Appendix: Galvanic oxidation rate at a silver-adhesive contact

1. Geometry, premises and conventions

A tin finish touches the silver filler of an epoxy adhesive. At the edge of the joint a thin water film covers both metals. A skin of epoxy, free of filler, covers the water film, and humid air lies outside the skin. The humid air keeps the film in place.

The lower face of the water film is a plane made of two adjoining parts: tin of area Aa, the anode, and bare silver of area Ac, the cathode. In this model no insulating epoxy is exposed on the lower face. The silver faces are joined electrically to each other and to the tin through the filler network.

The derivation uses the following premises.

(a) The state is steady. The areas, the layer thicknesses and the transport properties do not change, and the oxidation product adds no resistance to oxygen.
(b) Oxygen moves by diffusion alone, is not consumed inside the layers, and does not pass through the side walls of the film and skin.
(c) Oxygen reduction is the sole cathodic reaction. It occurs on tin and on silver, and takes four electrons per molecule:
O₂ + 2 H₂O + 4 e⁻ → 4 OH⁻
(d) Silver is not oxidised. All anodic current oxidises tin, with z electrons released per tin atom.
(e) The tin and silver together are connected to no external circuit.

Anodic and cathodic current densities are both written as positive magnitudes. F is the Faraday constant, M the molar mass of the anode metal and ρ its density. The recession rate v is the thickness of metal converted per unit time, whether the product dissolves or stays in place as oxide.

2. Oxygen supply through the skin and the film

In each layer the oxygen concentration c is proportional to an equivalent oxygen pressure u:

c = S u (A1)

Here S is the solubility of oxygen in that layer, in moles per volume and pressure. Local equilibrium at the boundary between skin and film makes u continuous there, although c may jump. At the outer face of the skin u equals the oxygen partial pressure p of the air.

Fick's law gives the molar flux as −D∇c, with D the diffusion coefficient. Since S is constant within a layer, the flux is −P∇u, with permeability P = D S. In the steady state without consumption,

∇·(P∇u) = 0 (A2)

The reduction is diffusion-limited when it consumes oxygen so fast that u = 0 over the whole lower face, on tin and on silver alike. The boundary conditions are then u = p on top, u = 0 below, and zero normal flux at the sides.

These conditions fix u. To show this, let w be the difference between two solutions. Then w vanishes on the top and bottom faces, and its normal flux vanishes at the sides. Multiplying equation (A2), written for w, by w and integrating by parts over both layers gives

∫ P |∇w|² dV = 0 (A3)

The terms from the internal boundary cancel, because w and the normal component of P∇w are continuous there. As P is positive, ∇w = 0 throughout. Since w vanishes on the bottom face, w = 0 everywhere.

A solution that depends on depth alone satisfies all the conditions, so it is the solution. The line between tin and silver therefore does not disturb the oxygen field, and every part of the lower face receives the same flux J.

Let the epoxy skin have thickness δe and permeability Pe, and the water film thickness δw and permeability Pw. With u₁ the equivalent pressure at their common boundary,

J = Pe (p − u₁)/δe
J = Pw u₁/δw (A4)

The first line gives p − u₁ = J δe/Pe and the second gives u₁ = J δw/Pw. Their sum removes u₁:

J = p/W, with W = δe/Pe + δw/Pw (A5)

The two layers act as resistances in series. Each oxygen molecule takes four electrons, so the limiting current density is

iL = 4 F J = 4 F p/W (A6)

3. The diffusion limit as a limit of fast kinetics

The condition u = 0 at the metal can be obtained from a finite reaction rate. Let the reduction be irreversible and of first order in the oxygen concentration at the surface, with the same rate constant k on both metals. If us is the equivalent pressure at the metal and Sw the solubility in water, then

J = k Sw us
J = (p − us)/W (A7)

The first line gives us = J/(k Sw). Inserting this in the second gives

J = p/[W + 1/(k Sw)] (A8)

The reaction adds a third resistance, 1/(k Sw). When k tends to infinity this term tends to zero, us tends to zero, and equation (A8) becomes equation (A5). For every finite k the flux is smaller than p/W. Within this kinetic model, the diffusion-limited rate is thus an upper bound.

4. Charge balance of the coupled metals

Oxygen reduction proceeds at density iL over both areas. The total cathodic current is

Ic = iL (Aa + Ac) (A9)

The tin and silver form one electrical conductor without an external connection. In the steady state its charge is constant, so electrons are released by oxidation at the rate at which reduction consumes them. Oxidation occurs on tin alone, and the total anodic current Ia therefore obeys

Ia = Ic = iL (Aa + Ac) (A10)

Division by the tin area gives the mean anodic current density:

⟨ia⟩ = Ia/Aa = iL (1 + Ac/Aa) (A11)

The term 1 comes from oxygen reduced on the tin itself. The term Ac/Aa comes from oxygen reduced on the silver.

The same balance applied to the silver alone gives the current through the metallic contact. Silver releases no electrons by oxidation, so all electrons consumed on it arrive from the tin. The galvanic current through the contact is

Ig = iL Ac (A12)

Electrons flow from tin to silver, and conventional current in the metal flows from silver to tin. Comparison with equation (A10) gives Ig/Ia = Ac/(Aa + Ac). The contact current accounts for this fraction of the tin oxidation; the remaining fraction, Aa/(Aa + Ac), is balanced by reduction on the tin and does not cross the contact.

5. From current to recession

One mole of tin releases z moles of electrons, which carry charge zF. The anodic current Ia thus oxidises Ia/(zF) moles per unit time. Each mole has mass M and volume M/ρ, so the metal volume converted per unit time is

dV/dt = Ia M/(z F ρ) (A13)

The mean recession rate is this volume rate divided by Aa. With equation (A10),

v = iL (1 + Ac/Aa) M/(z F ρ) (A14)

This is the required result. It does not assume that the tin recedes evenly. If the local anodic density is ia(x, y), the local recession rate is ia M/(zFρ). Its average over Aa contains the integral of ia over the tin, which is Ia for every distribution. The distribution changes where metal is lost, while the mean stays fixed by the charge balance.

Inserting equation (A6) gives the rate in terms of the oxygen supply:

v = (4/z)(M/ρ)(p/W)(1 + Ac/Aa) (A15)

The Faraday constant has cancelled. The factor 4/z is the number of tin atoms oxidised per oxygen molecule. For oxidation to tin(II) oxide, z = 2 and the anodic reaction is

Sn + 2 OH⁻ → SnO + H₂O + 2 e⁻

Twice this reaction plus the reduction in premise (c) gives

2 Sn + O₂ → 2 SnO

Two tin atoms are oxidised per oxygen molecule, in agreement with 4/z = 2. Hydroxide and water cancel in the sum, so the overall reaction consumes no water.

6. Consequences

Area fraction. Let A = Aa + Ac be the total wetted metal area and φ = Aa/A the tin fraction. Then 1 + Ac/Aa = 1/φ, and equation (A14) becomes

v = iL M/(z F ρ φ) (A16)

At fixed iL, halving the tin fraction doubles the mean recession rate. The volume of tin converted per unit time is v Aa = iL A M/(zFρ), which does not depend on φ. Replacing tin by silver at fixed A leaves the total loss unchanged and concentrates it on a smaller anode.

Potential shift. Suppose further that the potential E is uniform over the tin and that tin oxidation follows the Tafel law

ia = i₀ exp(E/b) (A17)

with E measured from a fixed reference and with positive constants i₀ and b. For a film that covers tin alone, Ac = 0 and ia = iL. With silver present, ia = iL (1 + Ac/Aa). Taking the logarithm of the ratio of these two densities gives the shift

ΔE = b ln(1 + Ac/Aa) (A18)

The shift is positive: contact with silver moves the tin to a more anodic potential, at which it supplies the additional electrons. Under the premises of this paragraph ia has the same value at every point of the tin, so the recession is even.

Time to penetration. Let the finish have uniform thickness h, and define

t = h/v (A19)

If the premises hold until the finish is first penetrated, penetration occurs no later than t. Otherwise every point would have lost less than h at time t, and the mean loss would be less than h. But the mean loss at time t is vt = h, which is a contradiction. For even recession the finish is penetrated at t itself.

7. Numerical illustration: silver-filled epoxy on a tin finish in humid air

The oxygen partial pressure of the humid air is set at p = 20 kPa. The epoxy skin is 50 µm thick and the water film beneath it 10 µm. The wetted silver area is 4 times the wetted tin area, and the finish is 3 µm thick.

The transport properties are assumed model parameters. For the epoxy, the assumed diffusion coefficient is 10⁻¹² m²/s and the assumed solubility 2 × 10⁻⁵ mol/(m³ Pa). For the water film, the assumed values are 2 × 10⁻⁹ m²/s and 1.2 × 10⁻⁵ mol/(m³ Pa). The anode has the atomic mass of tin, 118.71 amu, an assumed density of 7300 kg/m³ and an assumed electron number z = 2, corresponding to tin(II) oxide. The results below are therefore those of the model joint.

Step 1: oxygen supply. The resistance δe/Pe of the epoxy skin is 6000 times the resistance δw/Pw of the water film, so the skin provides the larger part of W. Equation (A5) gives

J = 8.00 × 10⁻⁹ mol/(m² s)

Step 2: limiting current density. Equation (A6) gives

iL = 0.00309 A/m²

Step 3: anodic current density. With Ac/Aa = 4, equation (A11) gives

⟨ia⟩ = 0.0154 A/m²

The fraction of the anodic current that crosses the contact between tin and silver is 0.800.

Step 4: recession. The molar mass is the atomic mass times the Avogadro constant, M = 0.119 kg/mol. Equation (A14) gives

v = 1.30 × 10⁻¹² m/s

This is a mean loss of 112 nm of tin per day (86400 s) of continuous wetting. By equation (A19), the model finish is first penetrated no later than 26.7 days after wetting begins, provided the premises hold until then.

The mean tin loss per day of continuous wetting is plotted against the area ratio Ac/Aa, together with its parts from oxygen reduced on tin and on silver; the oxygen pressure is held at 20 kPa, the epoxy skin at 50 µm and the water film at 10 µm, with the material properties given above. The part from reduction on tin stays at 22.5 nm, while the part from reduction on silver grows in proportion to Ac/Aa. The two are equal at Ac = Aa: well below this ratio the total is nearly constant, and well above it the silver area sets the loss.

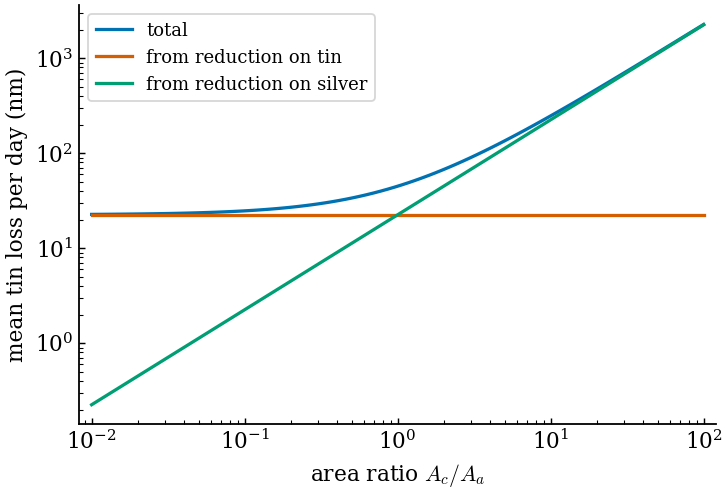

